# Load-sharing laws for the contact resistance of captured particles

## Premises and notation

- $N$ spheres of radius $b$ are captured between two flat pads in an insulating adhesive. Together they carry the compressive force $F$. Each sphere passes its load $f$ from pad to pad, so each of the two interfaces has $N$ contacts and carries the whole of $F$.
- A contact spot is a disc of radius $a\ll b$. It is free of insulating film, conducts over its whole area and is an equipotential.
- Currents are steady, the temperature is uniform and Ohm's law holds locally.
- In Problems 1–7 both bodies at a spot are homogeneous half-spaces, with resistivities $\rho_1$ and $\rho_2$. Write $\rho=(\rho_1+\rho_2)/2$.
- Elastic contacts are isotropic, linear, frictionless and without adhesion. With Young's moduli $E_k$ and Poisson ratios $\nu_k$, the contact modulus $E^*$ is defined by

$$\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.$$

- Contacts are *independent* if each deforms and conducts as it would alone.

## Problem 1. Two disc integrals

A point P lies in a disc of radius $a$, at distance $r$ from the centre. An area element $dA$ lies at radius $r'$ and at distance $s$ from P. Evaluate

$$J_\mp(r)=\int_{\rm disc}(a^2-r'^2)^{\mp1/2}\,\frac{dA}{s}.$$

**Solution.** Sweep the disc with chords through P, at angles $0\le\varphi<\pi$ to the radius through P. Let $u$ be the coordinate along a chord, measured from its midpoint. Then $dA/s=du\,d\varphi$.

The half-length $\ell$ of the chord obeys $\ell^2=a^2-r^2\sin^2\varphi$, and on the chord $a^2-r'^2=\ell^2-u^2$. The chord integrals are

$$\int_{-\ell}^{\ell}\frac{du}{\sqrt{\ell^2-u^2}}=\pi,\qquad \int_{-\ell}^{\ell}\sqrt{\ell^2-u^2}\,du=\frac{\pi\ell^2}{2}.$$

Integration over $\varphi$ gives

$$J_-=\pi^2,\qquad J_+=\frac{\pi^2}{4}\,(2a^2-r^2).\tag{1}$$

## Problem 2. Resistance of one spot

A current $I$ crosses one spot. The rest of the interface is insulating. Find the constriction resistance.

**Solution.** A point current $dI$ entering half-space 1 spreads over hemispheres. It produces the potential $\rho_1\,dI/(2\pi s)$ relative to infinity. Try the current density

$$j(r)=\frac{I}{2\pi a\sqrt{a^2-r^2}},$$

whose integral over the disc is $I$. By superposition and (1), the potential on the disc is

$$V=\frac{\rho_1}{2\pi}\,\frac{I}{2\pi a}\,J_-=\frac{\rho_1I}{4a}.$$

This potential is constant on the disc, drives no current through the rest of the surface and vanishes at infinity. By the uniqueness theorem for Laplace's equation it is the solution. One half-space therefore contributes $\rho_1/(4a)$.

The same $j(r)$ solves the problem in half-space 2. The two sides are in series:

$$R_{\rm spot}=\frac{\rho_1+\rho_2}{4a}=\frac{\rho}{2a}.\tag{2}$$

The conductance of a spot is proportional to its radius.

## Problem 3. Radius of an elastic spot

A sphere is pressed on a flat with force $f$. Starting from the Hertz pressure $p(r)=p_0\sqrt{1-r^2/a^2}$, find $a$, the approach $\delta$ of the two bodies and the mean pressure $\bar p$.

**Solution.** By Boussinesq's solution, a normal point force $df$ displaces the two surfaces by a total of $df/(\pi E^*s)$. Superposition and (1) give, inside the spot,

$$w(r)=\frac{p_0}{\pi E^*a}\,J_+=\frac{\pi p_0}{4E^*a}\,(2a^2-r^2).$$

For $a\ll b$ the undeformed gap is $r^2/(2b)$. Contact requires $w=\delta-r^2/(2b)$. Match the $r^2$ terms, then the constants:

$$p_0=\frac{2E^*a}{\pi b},\qquad \delta=\frac{a^2}{b}.\tag{3}$$

The pressure integrates to $f=\tfrac23\pi a^2p_0=4E^*a^3/(3b)$. Hence

$$a=\left(\frac{3fb}{4E^*}\right)^{1/3},\qquad \bar p=\frac{f}{\pi a^2}=\frac{4E^*a}{3\pi b}.\tag{4}$$

## Problem 4. The elastic load-sharing law

$N$ equal, independent Hertz contacts share the force $F$.

(a) Find the constriction resistance $R_{\rm el}$ of one interface.

(b) Find it when the pad separation is prescribed instead, at $2b-\Delta$, with both pads of one material.

**Solution.** (a) Each contact carries $f=F/N$. The spots conduct in parallel, so (2) gives $\rho/(2Na)$. Insert (4):

$$\boxed{R_{\rm el}=\frac{\rho}{2}\left(\frac{4E^*}{3b}\right)^{1/3}N^{-2/3}F^{-1/3}}\tag{5}$$

The exponent of $N$ has two sources. Parallel conduction gives $N^{-1}$. The shrinking of each spot, $a\propto N^{-1/3}$, gives $N^{1/3}$. Halving $R_{\rm el}$ takes eight times the force, or $2^{3/2}$ times as many particles.

(b) Each sphere has two equal contacts, so $\Delta=2\delta$. By (3), the approach of the pads, relative to the diameter, is

$$\frac{\Delta}{2b}=\frac{a^2}{b^2}.\tag{6}$$

Thus $a=\sqrt{b\Delta/2}$, whatever the value of $N$, and

$$R_{\rm el}=\frac{\rho}{N\sqrt{2b\Delta}}.$$

At fixed separation the total force grows in proportion to $N$. Putting $F\propto N$ in (5) gives the same $1/N$ dependence.

## Problem 5. The plastic load-sharing law

In a fully plastic contact the mean pressure equals the hardness $H$ of the softer body. Take $H$ as a constant and as the upper limit of $\bar p$.

(a) Find the resistance $R_{\rm pl}$ of one interface with $N$ equal, independent contacts.

(b) Find the load per contact at which the elastic and plastic laws intersect.

**Solution.** (a) Force balance reads $\pi a^2H=F/N$, so $a=\sqrt{F/(\pi NH)}$. Insert this in $\rho/(2Na)$:

$$\boxed{R_{\rm pl}=\frac{\rho}{2}\sqrt{\frac{\pi H}{NF}}}\tag{7}$$

Both $b$ and $E^*$ are absent. The total contact area $N\pi a^2=F/H$ does not depend on $N$. Dividing that area among more spots still lowers the resistance, because the sum of the radii grows as $\sqrt N$.

(b) The laws agree when the radii agree, that is, when the Hertz mean pressure (4) equals $H$. This gives

$$a_*=\frac{3\pi bH}{4E^*},\qquad f_*=\pi Ha_*^2=\frac{9\pi^3b^2H^3}{16E^{*2}}.$$

The elastic radius is $a_*(f/f_*)^{1/3}$ and the plastic radius is $a_*(f/f_*)^{1/2}$. Therefore

$$\frac{R_{\rm pl}}{R_{\rm el}}=\left(\frac{Nf_*}{F}\right)^{1/6}.\tag{8}$$

For $F/N>f_*$ the Hertz solution would need $\bar p>H$. So $F/N\le f_*$ is a necessary condition for (5). Adding particles at fixed force lowers $\bar p$ in the elastic state and moves the contacts away from this limit.

## Problem 6. Exponents and unequal shares

(a) Each of $N$ equal, independent paths has a resistance $g(f)$, with $g$ differentiable. Relate the exponents

$$n_F=-\frac{\partial\ln R}{\partial\ln F},\qquad n_N=-\frac{\partial\ln R}{\partial\ln N},$$

treating $N$ as continuous.

(b) For contacts that all obey (4), or are all fully plastic, show that equal sharing minimises the resistance at given $N$ and $F$.

**Solution.** (a) The total is $R=g(F/N)/N$. Differentiation gives $n_F=-fg'/g$ and $n_N=1+fg'/g$. Hence

$$n_F+n_N=1.\tag{9}$$

The pair $(n_F,n_N)$ is $(\tfrac13,\tfrac23)$ for (5) and $(\tfrac12,\tfrac12)$ for (7).

(b) Write $f_i=Ca_i^m$. Elastic contacts have $m=3$ and $C=4E^*/(3b)$; plastic contacts have $m=2$ and $C=\pi H$. The conductance is

$$\frac1R=\frac2\rho\sum_i\left(\frac{f_i}{C}\right)^{1/m}\le\frac{2N}{\rho}\left(\frac{F}{NC}\right)^{1/m}.$$

The inequality is Jensen's, for the concave function $f^{1/m}$. Equality holds for equal loads. Equations (5) and (7) are thus lower bounds for unequal loads.

As an example, let half the contacts carry $(1+\epsilon)F/N$ and half carry $(1-\epsilon)F/N$. Then

$$\frac{R}{R_{\rm equal}}=\frac{2}{(1+\epsilon)^{1/m}+(1-\epsilon)^{1/m}}=1+\frac{m-1}{2m^2}\,\epsilon^2+O(\epsilon^4).$$

The coefficient of $\epsilon^2$ is $1/9$ for elastic and $1/8$ for plastic contacts.

## Problem 7. A criterion for electrical independence

Let $N$ spots join the same two half-spaces. They have centre distances $d_{ij}\gg a$, and each is taken to carry the current $I/N$. Find the leading correction to $\rho/(2Na)$. Define the resistance as the mean voltage across the spots divided by $I$.

**Solution.** Seen from spot $i$, spot $j$ is a point source. By Problem 2 it adds $(\rho_1+\rho_2)(I/N)/(2\pi d_{ij})$ to the voltage across spot $i$. Sum over $j$ and average over $i$:

$$R=\frac{\rho}{2Na}+\frac{\rho}{\pi N^2}\sum_{i\ne j}\frac1{d_{ij}}=\frac{\rho}{2Na}\,(1+\chi),$$

$$\chi=\frac{2a}{\pi N}\sum_{i\ne j}\frac1{d_{ij}}.\tag{10}$$

The sum runs over ordered pairs. Electrical independence means $\chi\ll1$. Half-space $k$ contributes $\rho_k(1+\chi)/(4Na)$ to $R$. If the spots join one pad to separate particles, the pad is the one conductor they share, and the factor $1+\chi$ multiplies the pad's part of the resistance.

For a $4\times4$ square grid of pitch $d$, group the pairs by their offset $(k,l)$ and use the fourfold symmetry:

$$\sum_{i\ne j}\frac1{d_{ij}}=\frac Sd,\qquad S=4\sum_{k=1}^{3}\sum_{l=0}^{3}\frac{(4-k)(4-l)}{\sqrt{k^2+l^2}}.$$

The sum is $S$ = 134.9.

## Problem 8. A metal-coated polymer sphere

Each particle is now an insulating elastic core with a coating of thickness $t$ and resistivity $\rho_c$. The premises are:

- $t\ll a\ll b$.
- The coating follows the core and carries no load, so $E^*$ is that of core and pad.
- Outside the two spots the coating is a spherical sheet of sheet resistance $\rho_c/t$.
- The spots remain equipotentials, and the pads are half-spaces of resistivity $\rho_p$.

Find the pad-to-pad resistance $R_J$ of $N$ equal, independent particles, and its exponents.

**Solution.** The term $\rho_1/(4a)$ of Problem 2 needs a conductor much deeper than $a$. The pads meet this condition. The coating, with $t\ll a$, is treated as a sheet.

*Pads.* Each particle has two pad constrictions in series, totalling $\rho_p/(2a)$. For $N$ particles, with (4),

$$R_{\rm pad}=\frac{\rho_p}{2Na}=\frac{\rho_p}{2}\left(\frac{4E^*}{3b}\right)^{1/3}N^{-2/3}F^{-1/3}.\tag{11}$$

Each interface contributes half of this and obeys the elastic load-sharing law.

*Shell.* Current flows along the meridians. The band between polar angles $\theta$ and $\theta+d\theta$ has length $b\,d\theta$ and cross-section $2\pi bt\sin\theta$. The spot rims lie at $\theta_0$ and $\pi-\theta_0$, with $\sin\theta_0=a/b$. One shell has the resistance

$$\frac{\rho_c}{2\pi t}\int_{\theta_0}^{\pi-\theta_0}\frac{d\theta}{\sin\theta}=\frac{\rho_c}{\pi t}\ln\cot\frac{\theta_0}{2}=\frac{\rho_c}{\pi t}\operatorname{arcosh}\frac ba.$$

*Joint.* Add the two parts:

$$R_J=R_{\rm pad}+R_{\rm sh},\qquad R_{\rm sh}=\frac{\rho_c}{\pi tN}\operatorname{arcosh}\frac ba.\tag{12}$$

For $a\ll b$, $\operatorname{arcosh}(b/a)$ tends to $\ln(2b/a)$. With (4),

$$R_{\rm sh}\simeq\frac{\rho_c}{3\pi tN}\ln\left(\frac{32}{3}\,\frac{E^*b^2N}{F}\right).$$

The shell term depends logarithmically on the force.

*Exponents.* Use $\partial\ln a/\partial\ln F=1/3$ in (11) and (12):

$$n_F=\frac{1}{3R_J}\left[R_{\rm pad}+\frac{\rho_c}{\pi tN\sqrt{1-a^2/b^2}}\right].\tag{13}$$

$R_J$ has the form $g(F/N)/N$, so (9) gives $n_N=1-n_F$.

## Problem 9. Gold-coated polymer spheres at small strain

Spheres of radius $b$ = 10 µm with a gold coating of $t$ = 50 nm lie between gold pads. Take $N$ = 16 and $F$ = 3.2 mN.

The compiled room-temperature elastic constants of gold (listed by Blaschke) are $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa. Treat the pads as untextured polycrystals, using the Hill average.

The following are assumed parameters, and the results that rest on them belong to this model:

- Core: Young's modulus 2 GPa, Poisson ratio 0.35, hardness 0.3 GPa. The core is taken as the softer body.
- Resistivities: $\rho_p=\rho_c$ = 3.0 × 10⁻⁸ Ω m.
- Working range: the sheet description applies for $a/t\ge$ 10, and core and pads are linear elastic for $a/b\le$ 0.15.

(a) Find $E^*$ and the allowed range of load per particle.

(b) Find the spot radius, the approach of the pads, $R_J$ and its exponents.

(c) Compare quadrupling $N$ with quadrupling $F$.

(d) Evaluate the interaction of the spots on a $4\times4$ grid of assumed pitch $d$ = 50 µm.

**Solution.** (a) The bulk modulus of a cubic crystal is $K=(C_{11}+2C_{12})/3$, here 173 GPa. The Voigt and Reuss shear moduli are

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

Their mean, the Hill average, is $G$ = 27.6 GPa. For an isotropic solid

$$\frac{E}{1-\nu^2}=\frac{4G\,(K+G/3)}{K+4G/3},$$

which is 95.9 GPa for the pad. The core has $E/(1-\nu^2)$ = 2.28 GPa. Adding the reciprocals gives $E^*$ = 2.23 GPa. The pad supplies 2.3% of the contact compliance.

With $f=4E^*a^3/(3b)$, the two limits on $a$ give loads from 0.0371 mN to 1.00 mN per particle. At the upper limit (4) gives $\bar p$ = 142 MPa. This is below the assumed hardness, so the necessary condition of Problem 5 is met throughout the range.

(b) The load per particle is 0.200 mN, inside the range. From (4), $a$ = 0.877 µm, so $a/t$ = 17.5 and $a/b$ = 0.0877. By (6) the approach of the pads, relative to the diameter, is 0.77%.

Equations (11) and (12) give $R_{\rm pad}$ = 1.07 mΩ and $R_{\rm sh}$ = 37.3 mΩ. The joint has $R_J$ = 38.4 mΩ. From (13) and (9), $n_F$ = 0.113 and $n_N$ = 0.887.

(c) Repeat the calculation for other $N$ and $F$. All four cases lie in the working range.

| $N$ | $F$ (mN) | $a$ (µm) | $R_{\rm pad}$ (mΩ) | $R_{\rm sh}$ (mΩ) | $R_J$ (mΩ) |
|---|---|---|---|---|---|
| 4 | 3.2 | 1.39 | 2.69 | 127 | 130 |
| 16 | 3.2 | 0.877 | 1.07 | 37.3 | 38.4 |
| 64 | 3.2 | 0.552 | 0.424 | 10.7 | 11.1 |
| 16 | 12.8 | 1.39 | 0.674 | 31.8 | 32.4 |

Starting from the second row:

- Four times the particles multiplies $R_{\rm pad}$ by $4^{-2/3}$ = 0.397 and $R_J$ by 0.290.
- Four times the force multiplies $R_{\rm pad}$ by $4^{-1/3}$ = 0.630 and $R_J$ by 0.845.

The first and last rows have the same load per particle, so their resistances stand in the ratio $4:1$.

In each row the shell term is more than ten times the pad term. The pad constriction follows $N^{-2/3}F^{-1/3}$. The whole model joint responds more strongly to particle number, and more weakly to force, than that law.

The figure compares $R_J$ with $R_{\rm pad}$, each relative to its value at $N$ = 16 and $F$ = 3.2 mN, when either $N$ or $F$ is multiplied by a factor $\lambda$ and the other is held fixed. With added force the curve of $R_J$ stays above that of the pad law and reaches 0.845 at $\lambda=4$, against 0.630. With added particles it runs below that of the pad law and reaches 0.290, against 0.397.

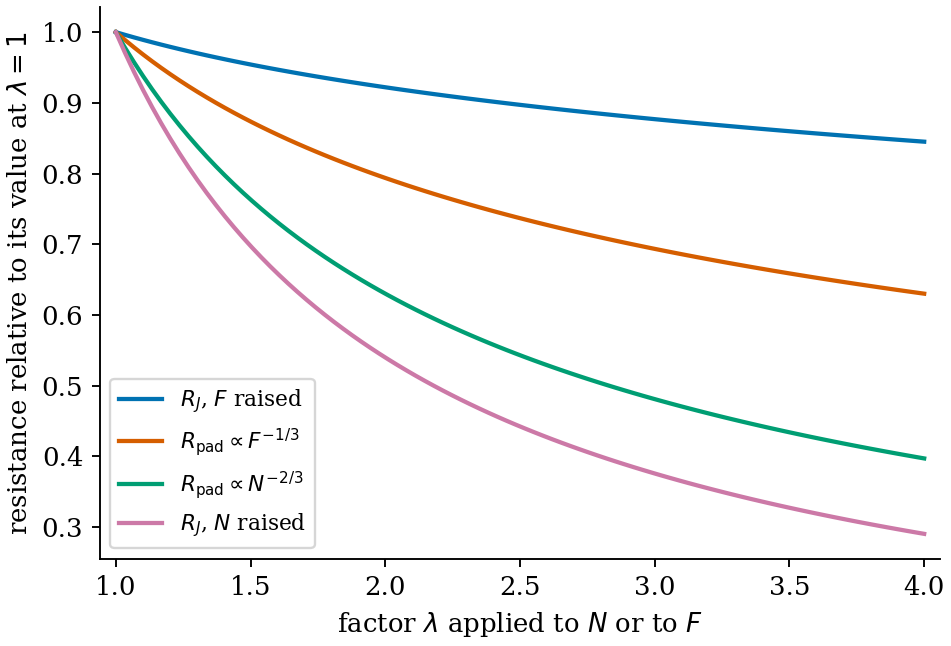

(d) With the radius from (b), (10) gives $\chi=2aS/(\pi Nd)$ = 0.094. The shells are separate conductors, so the correction acts on the pad term. It adds $\chi R_{\rm pad}$ = 0.10 mΩ, which is 0.26% of $R_J$.